A dilute precursor flows over a hot plate and is used up on the way. In an idealized laminar-flow model, the channel can have a narrowing gap at constant gas speed, or a constant gap with accelerating gas. Adjusting the side walls separates the two effects; the gas is assumed to spread evenly between them. Both options start with the same deposition flux $J_0$.

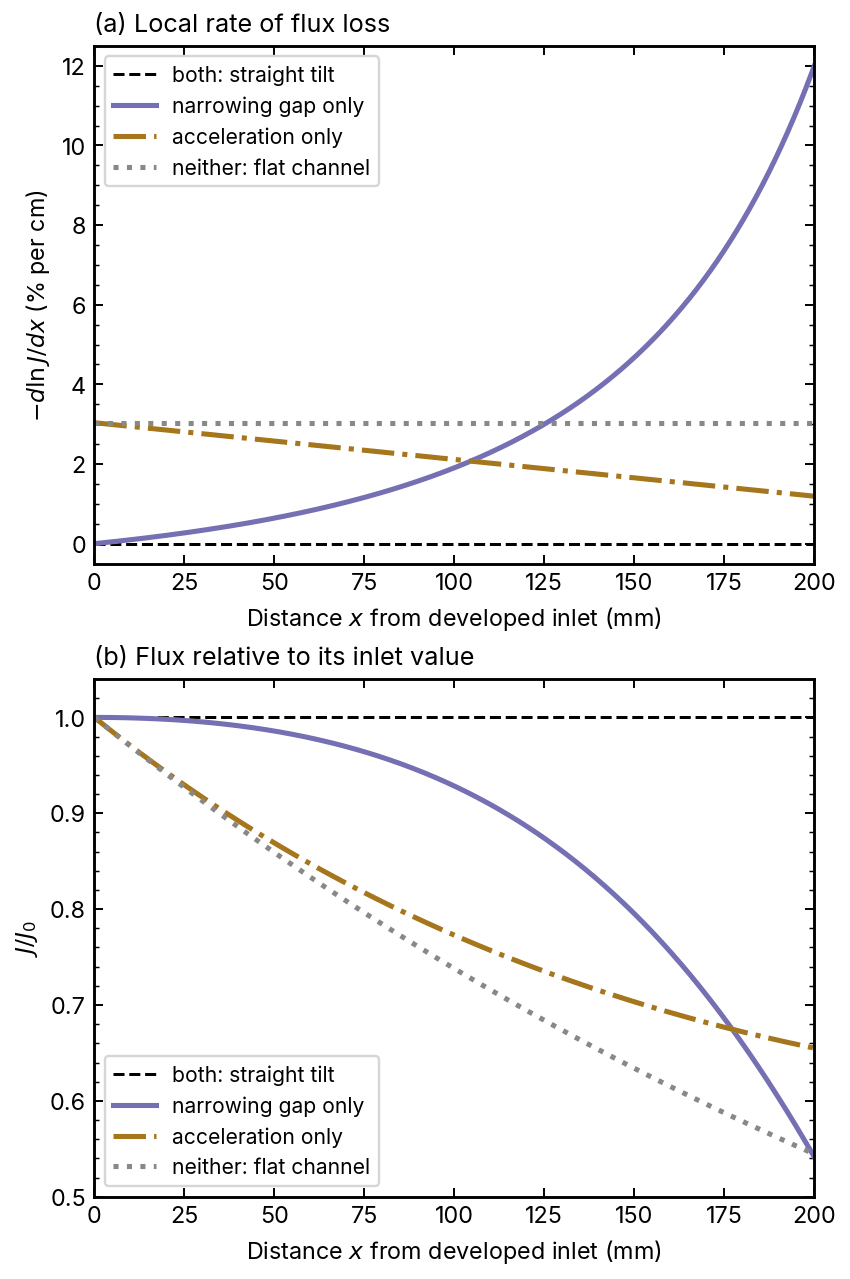

**Exercise.** A sample 10 mm long is coated for a fixed time, centred anywhere between 20 and 190 mm. Anjali wants the thickest film, Tomasi the smallest percentage change in thickness along the sample. Where do they choose different options, and who chooses which?

**Solution.** Thickness follows $J$, so Anjali takes the higher curve in (b): blue up to about 177 mm, then olive. Tomasi takes the lower curve in (a), and switches at about 105 mm. Between these positions they disagree: Anjali wants the narrowing gap, Tomasi the acceleration.

The switches differ because

$$\ln\frac{J}{J_0}=-\int_0^x\left(-\frac{d\ln J}{dx'}\right)dx'.$$

Flux records the whole area under a loss curve. Blue's saving before the crossing in (a) is the area between the curves there. Beyond it, blue loses faster, but needs roughly another 72 mm to spend that saving.